# The Klapisch parametric potential in closed form

**Problem.** An electron moves in the field of a nucleus of charge $Z$ and of a shell of $q$ other electrons whose radial density is proportional to $r^{2l+2}e^{-ar}$. Find its potential energy $U(r)$ in closed form, check the result, and determine its behaviour at small and large $r$. Extend it to several shells and evaluate it for a model of one electron outside the $d^{10}$ shells of Cu and Ag.

## 1. Premises and conventions

Hartree atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in units of the Bohr radius $a_0$ and energies in units of the hartree $E_h$. The parameter $a>0$ is an inverse length. The function $U(r)$ is the potential energy of an electron and vanishes at infinity, so attraction by the nucleus counts as negative and repulsion by the shell as positive.

The derivation rests on four premises.

1. The nucleus is a fixed point charge $Z$ at the origin, and the motion of the electrons is non-relativistic.
2. Each of the $q$ shell electrons occupies an orbital $R(r)Y_{lm}(\theta,\varphi)$ with the normalised, nodeless radial function $R\propto r^l e^{-ar/2}$. The shell is frozen: it does not respond to the electron under study.
3. The $2l+1$ values of $m$ are equally occupied. This holds for a closed shell, $q=2(2l+1)$, and for an open shell it defines the spherical average that is used.
4. The electron under study is not one of the $q$. It interacts with them through the electrostatic field of their mean charge density, with exchange and correlation omitted.

By premise 3 each value of $m$ holds $q/(2l+1)$ electrons. The addition theorem of the spherical harmonics gives $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$, so the number density of the shell is spherical, $\rho(r)=qR^2/4\pi$. The radial density, which is the number of electrons per unit interval of $r$, is therefore

$$D(r)=4\pi r^2\rho(r)=q\,r^2R^2\propto r^{2l+2}e^{-ar}.$$

Three abbreviations are used throughout:

$$\nu=2l+2,\qquad x=ar,\qquad S_k(x)=\sum_{j=0}^{k}\frac{x^j}{j!}.$$

## 2. The basic integral and the normalised density

Differentiating $S_k$ term by term reproduces the sum without its last term, so $S_k'=S_k-x^k/k!$. The product rule then gives

$$\frac{d}{dx}\left[e^{-x}S_k(x)\right]=-\frac{x^k e^{-x}}{k!}.\tag{1}$$

Since $S_k$ is a polynomial, $e^{-x}S_k$ vanishes at infinity. Integration of (1) from $x$ to infinity yields

$$\int_x^\infty\frac{t^k e^{-t}}{k!}\,dt=e^{-x}S_k(x),\qquad k=0,1,2,\dots\tag{2}$$

At $x=0$ the right side equals 1. Rescaling the variable of integration gives, for any $\beta>0$,

$$\int_0^\infty r^k e^{-\beta r}\,dr=\frac{k!}{\beta^{k+1}}.\tag{3}$$

The shell contains $q$ electrons, so $\int_0^\infty D\,dr=q$. Equation (3) with $k=\nu$ and $\beta=a$ fixes the constant of proportionality:

$$D(r)=q\,a\,\frac{(ar)^\nu e^{-ar}}{\nu!}.\tag{4}$$

The same integral with $k=\nu+1$ and $k=\nu-1$ gives two averages per shell electron:

$$\langle r\rangle=\frac{\nu+1}{a},\qquad\left\langle\frac1r\right\rangle=\frac{a}{\nu}.\tag{5}$$

For given $l$, a choice of $a$ is thus equivalent to a choice of the mean radius of the shell.

## 3. The repulsion by a spherical shell

By premise 4 and Coulomb's law,

$$U(r)=-\frac Zr+V(r),\qquad V(r)=\int\frac{\rho(s)}{|\mathbf r-\mathbf s|}\,d^3s.$$

Take the polar axis along $\mathbf r$, and let $u$ be the cosine of the angle between $\mathbf r$ and $\mathbf s$. Because $\rho$ is independent of direction, the angular integration replaces the inverse distance by its average over the sphere of radius $s$:

$$\frac12\int_{-1}^{1}\frac{du}{\sqrt{r^2+s^2-2rsu}}=\frac{(r+s)-|r-s|}{2rs}=\frac{1}{\max(r,s)}.$$

The average is $1/r$ for $s<r$ and $1/s$ for $s>r$. The radial integral therefore splits into two parts:

$$V(r)=\frac1r\int_0^r D(s)\,ds+\int_r^\infty\frac{D(s)}{s}\,ds.\tag{6}$$

The first term is the repulsion by the electrons inside the radius $r$, which act as if they were at the origin. The second is the contribution of the electrons outside that radius.

By the normalisation, the first integral equals $q-\int_r^\infty D\,ds$. Multiplying (6) by $r$ and collecting the two integrals over $s>r$, we obtain

$$rV(r)=q\,(1-f),\qquad f=\frac1q\int_r^\infty D(s)\left(1-\frac rs\right)ds.\tag{7}$$

Equation (7) defines the screening function $f$. Its integrand is positive for $s>r$, so $f>0$ at every finite radius.

## 4. The closed form

Insert (4) into (7) and substitute $t=as$. Then $r/s=x/t$, and $f$ becomes a function of $x$ and $l$:

$$f_l(x)=\int_x^\infty\frac{t^\nu e^{-t}}{\nu!}\,dt-\frac{x}{\nu}\int_x^\infty\frac{t^{\nu-1}e^{-t}}{(\nu-1)!}\,dt.$$

In the second term we have used $\nu!=\nu\,(\nu-1)!$. Both integrals are of the type (2), so

$$f_l(x)=e^{-x}\left[S_\nu(x)-\frac{x}{\nu}\,S_{\nu-1}(x)\right].\tag{8}$$

To combine the two sums, shift the index of the second with $j=i+1$ and use $1/(j-1)!=j/j!$:

$$x\,S_{\nu-1}(x)=\sum_{i=0}^{\nu-1}\frac{x^{i+1}}{i!}=\sum_{j=1}^{\nu}\frac{x^j}{(j-1)!}=\sum_{j=0}^{\nu}j\,\frac{x^j}{j!}.$$

The term $j=0$ added in the last step is zero. The bracket in (8) is now a single sum in which $x^j/j!$ has the coefficient $1-j/\nu$. This coefficient vanishes for $j=\nu$, so the sum ends at $j=\nu-1=2l+1$:

$$\boxed{f_l(x)=e^{-x}\sum_{j=0}^{2l+1}\left(1-\frac{j}{2l+2}\right)\frac{x^j}{j!}}\tag{9}$$

Adding the nuclear attraction to $V=q(1-f_l)/r$ gives the Klapisch potential of one shell:

$$\boxed{U(r)=-\frac1r\left[Z-q+q\,f_l(ar)\right]}\tag{10}$$

Under premises 1 to 4, equations (9) and (10) hold for all $r>0$, all $a>0$ and $l=0,1,2,\dots$ For $s$, $p$ and $d$ shells the screening functions are

$$f_0=e^{-x}\left(1+\frac x2\right),$$

$$f_1=e^{-x}\left(1+\frac{3x}{4}+\frac{x^2}{4}+\frac{x^3}{24}\right),$$

$$f_2=e^{-x}\left(1+\frac{5x}{6}+\frac{x^2}{3}+\frac{x^3}{12}+\frac{x^4}{72}+\frac{x^5}{720}\right).\tag{11}$$

## 5. Derivatives and two checks

Differentiate (8), applying (1) with $k=\nu$ and with $k=\nu-1$:

$$f_l'(x)=-\frac{x^\nu e^{-x}}{\nu!}-\frac1\nu\,e^{-x}S_{\nu-1}(x)+\frac x\nu\,\frac{x^{\nu-1}e^{-x}}{(\nu-1)!}.$$

The first and third terms cancel. A further application of (1) gives the second derivative, so that

$$f_l'(x)=-\frac1\nu\,e^{-x}S_{\nu-1}(x),\qquad f_l''(x)=\frac{x^{\nu-1}e^{-x}}{\nu!}.\tag{12}$$

For $x>0$ the first derivative is negative and the second is positive. Equation (9) gives $f_l(0)=1$ and $f_l(\infty)=0$. The screening function therefore falls monotonically from 1 to 0 and is convex, and (10) obeys the bounds

$$-\frac Zr<U(r)<-\frac{Z-q}{r},\qquad 0<r<\infty.$$

**Poisson's equation.** The repulsion must satisfy $\nabla^2V=-4\pi\rho$. For a spherical function $\nabla^2V=r^{-1}\,d^2(rV)/dr^2$. With (7), (12) and (4),

$$\nabla^2V=-\frac{q\,a^2}{r}\,f_l''(ar)=-\frac{q\,a\,(ar)^\nu e^{-ar}}{\nu!\;r^2}=-\frac{D(r)}{r^2}=-4\pi\rho(r),$$

as required.

**Gauss's law.** Define the effective charge of the potential, $Z_U$, and that of the force, $Z_F$, by

$$Z_U(r)=-rU=Z-q+q\,f_l,\qquad Z_F(r)=r^2\frac{dU}{dr}.$$

Differentiating $U=-Z_U/r$ gives $Z_F=Z_U-r\,dZ_U/dr$. From (8) and (12) we have $f_l-xf_l'=e^{-x}S_\nu$, and hence

$$Z_F(r)=Z-q+q\,e^{-x}S_\nu(x)=Z-\int_0^r D(s)\,ds,\tag{13}$$

where the last equality follows from (2) and (4). The force is that of the net charge enclosed by the sphere of radius $r$, as Gauss's law demands.

The two effective charges differ by $Z_F-Z_U=-q\,x f_l'>0$. The reason is the second term of (6): electrons outside the radius $r$ raise the potential energy there, although they exert no net force.

## 6. Behaviour at small and large distances

**Near the nucleus.** By (12), $f_l''=x^{\nu-1}/\nu!+O(x^\nu)$. Integrate twice, using $f_l(0)=1$ and $f_l'(0)=-1/\nu$:

$$f_l(x)=1-\frac x\nu+\frac{x^{\nu+1}}{\nu\,(\nu+1)!}+O(x^{\nu+2}).$$

The powers $x^2$ to $x^\nu$ are absent. Substitution into (10) gives

$$U(r)=-\frac Zr+\frac{qa}{\nu}-\frac{q\,a^{\nu+1}r^\nu}{\nu\,(\nu+1)!}+O(r^{\nu+1}).\tag{14}$$

Thus $rU\to-Z$ as $r\to0$: the singular part of the potential is that of the bare nucleus. The shell adds the finite constant $qa/\nu$. By (5) this constant equals $q\langle1/r\rangle$, which is also the limit of (6) at the origin.

**Far from the nucleus.** For large $x$ the leading term of (9) is the one with $j=\nu-1$. Its coefficient is $(1/\nu)/(\nu-1)!=1/\nu!$, so

$$U(r)=-\frac{Z-q}{r}-\frac{q\,a}{\nu!}\,(ar)^{\nu-2}e^{-ar}\left[1+O\!\left(\frac1{ar}\right)\right].\tag{15}$$

Thus $rU\to-(Z-q)$ as $r\to\infty$. The potential approaches that of the net charge of nucleus and shell, and the difference decays as an exponential multiplied by a power of $r$.

## 7. Several shells and the role of the parameters

Let the core consist of shells labelled by $k$, each satisfying the premises with its own $q_k$, $l_k$ and $a_k$. The repulsion (6) is linear in the density, so the contributions of the shells add:

$$U(r)=-\frac1r\left[\zeta+\sum_k q_k\,f_{l_k}(a_kr)\right],\qquad\zeta=Z-\sum_k q_k.\tag{16}$$

Here $\zeta$ is the net charge of the core. The bracket tends to $Z$ at the origin and to $\zeta$ at infinity. For the outer electron of a neutral atom the core holds $Z-1$ electrons, and $\zeta=1$.

If $a_k\to\infty$ at fixed $r>0$, then $f_{l_k}(a_kr)\to0$. Such a shell acts as a point charge at the origin and reduces the nuclear charge by $q_k$.

Now let $E$ be a bound level of $H=-\tfrac12\nabla^2+U$ with given orbital angular momentum $L$ and a given number of radial nodes. It is a non-degenerate eigenvalue of the radial equation, so the Hellmann–Feynman theorem applies. With the average taken in the normalised eigenstate,

$$\frac{\partial E}{\partial a_k}=\left\langle\frac{\partial U}{\partial a_k}\right\rangle=-q_k\left\langle f_{l_k}'(a_kr)\right\rangle>0,$$

where the sign follows from (12). Contracting a shell therefore raises the level. When the other parameters are fixed, a prescribed energy of this level is reproduced by at most one value of $a_k$.

## 8. The penetration energy of a nodeless orbital

Take a core with $\zeta>0$ and one extended shell $(q,l,a)$, all other shells being point-like. The Hamiltonian separates as

$$H=H_0-\frac{q\,f_l(ar)}{r},\qquad H_0=-\frac12\nabla^2-\frac\zeta r.$$

The lowest eigenstate of the hydrogen-like operator $H_0$ with angular momentum $L$ has the energy $E_0=-\zeta^2/[2(L+1)^2]$ and a radial function proportional to $r^Le^{-br/2}$, with $b=2\zeta/(L+1)$. Put $\kappa=2L+2$. By (3) its normalised radial density is

$$w(r)=\frac{b^{\kappa+1}r^\kappa e^{-br}}{\kappa!}.$$

Define the penetration energy $\Delta E$ as the expectation value of $H-H_0$ in this state. Inserting (9) gives

$$\Delta E=-q\int_0^\infty\frac{w(r)f_l(ar)}{r}\,dr=-\frac{q\,b^{\kappa+1}}{\kappa!}\sum_{j=0}^{\nu-1}\left(1-\frac j\nu\right)\frac{a^j}{j!}\int_0^\infty r^{\kappa+j-1}e^{-(a+b)r}\,dr.$$

By (3) the last integral equals $(\kappa+j-1)!/(a+b)^{\kappa+j}$. The factorials combine into a binomial coefficient divided by $\kappa$, which leaves

$$\Delta E=-\frac{q\,b}{\kappa}\left(\frac{b}{a+b}\right)^{\kappa}\sum_{j=0}^{\nu-1}\left(1-\frac j\nu\right)\binom{\kappa+j-1}{j}\left(\frac{a}{a+b}\right)^{j}.\tag{17}$$

Every term of the sum is positive, so $\Delta E<0$. The expectation value of $H$ in the trial state is $E_0+\Delta E$. By the Rayleigh–Ritz principle, the lowest level of $H$ with angular momentum $L$ satisfies

$$E\le E_0+\Delta E<E_0.\tag{18}$$

## 9. Numerical illustration: one electron outside $d^{10}$ in Cu and Ag

The exercise specifies two cores. For Cu, $Z$ = 29, with 18 inner electrons and a $3d^{10}$ shell. For Ag, $Z$ = 47, with 36 inner electrons and a $4d^{10}$ shell.

In the model the inner shells are point-like, which leaves a central charge $Z_c$ = 11 in both cases. Both $d$ shells are given the nodeless density (4) with $q=10$ and $l=2$, so that $\nu=6$ and $\zeta=1$. The assumed parameters are $a$ = 7 $a_0^{-1}$ for the Cu model and $a$ = 5 $a_0^{-1}$ for the Ag model. All results below are properties of these two models.

Equation (16) becomes

$$U(r)=-\frac{Z_U(r)}{r},\qquad Z_U(r)=1+10\,f_2(ar),$$

with $f_2$ from (11). The effective charge falls from $Z_c$ at the origin to 1 at infinity.

By (5) the mean radius of the $d$ shell is $7/a$, which is 1 $a_0$ in the Cu model and 1.40 $a_0$ in the Ag model. The constant $qa/\nu$ of (14) is 11.7 $E_h$ and 8.33 $E_h$, respectively. At four radii the closed form gives:

| $r/a_0$ | $Z_U$, Cu model | $U/E_h$, Cu model | $Z_U$, Ag model | $U/E_h$, Ag model |
|---|---|---|---|---|
| 0.5 | 5.3444 | -10.6887 | 6.8665 | -13.7331 |
| 1 | 1.9888 | -1.9888 | 3.4888 | -3.4888 |
| 2 | 1.0132 | -0.5066 | 1.1833 | -0.5917 |
| 3 | 1.0001 | -0.3334 | 1.0065 | -0.3355 |

The Ag model has the smaller $a$, and $f_2$ is decreasing, so its potential is the deeper one at every radius.

The short-range term $-10f_2/r$ equals the Coulomb tail $-1/r$ where $f_2(x)=1/10$. Since $f_2$ is monotonic, this equation has a single root, $x$ = 6.978. The corresponding radius is 0.997 $a_0$ in the Cu model and 1.40 $a_0$ in the Ag model. At this radius $Z_U=2$, whereas (13) gives $Z_F$ = 5.53 in both models.

The effective charges $Z_U$ of the potential and $Z_F$ of the force are plotted against $r$ for the Cu model ($a$ = 7 $a_0^{-1}$) and the Ag model ($a$ = 5 $a_0^{-1}$), with vertical lines at the two radii where $Z_U=2$. All four curves fall from $Z_c$ = 11 to $\zeta=1$, those of the more extended Ag shell at larger radii. Near the nucleus $Z_U$ drops linearly, because the electrons outside $r$ already raise the potential energy, whereas $Z_F$ stays close to $Z_c$ until the sphere encloses an appreciable part of the shell.

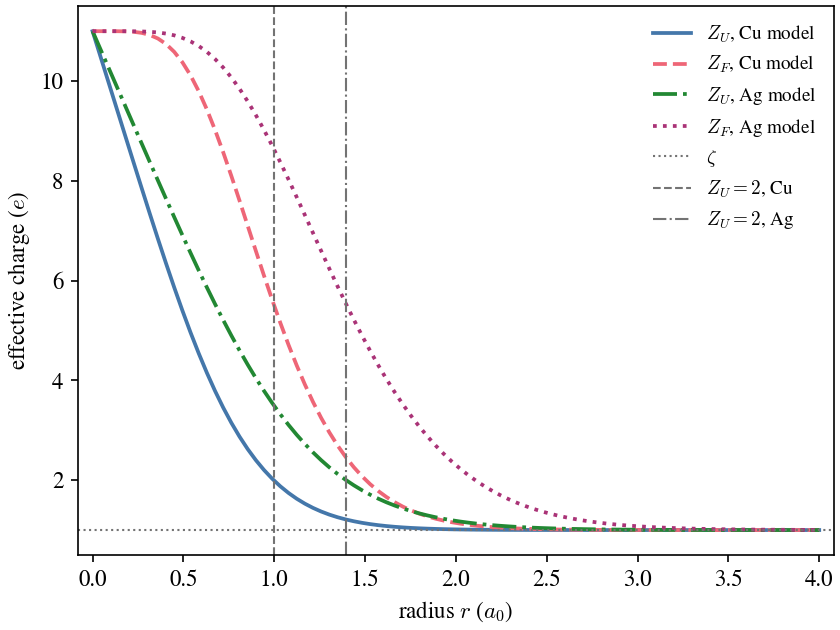

Finally, place the outer electron in the $4f$ state, $L=3$. Its angular part makes it orthogonal to all $s$, $p$ and $d$ orbitals of the core. Here $\kappa=8$, $b=1/2$ and $E_0=-E_h/32$, that is, −0.850 eV. Equation (17) gives

- Cu model: $\Delta E$ = −0.00168 meV;
- Ag model: $\Delta E$ = −0.0182 meV.

By (18), the lowest $L=3$ level of each model lies below the hydrogenic value $E_0$ by at least $|\Delta E|$. The $d$ shell of the Ag model has 1.40 times the mean radius of that of the Cu model, and its penetration energy is 10.8 times as large in magnitude.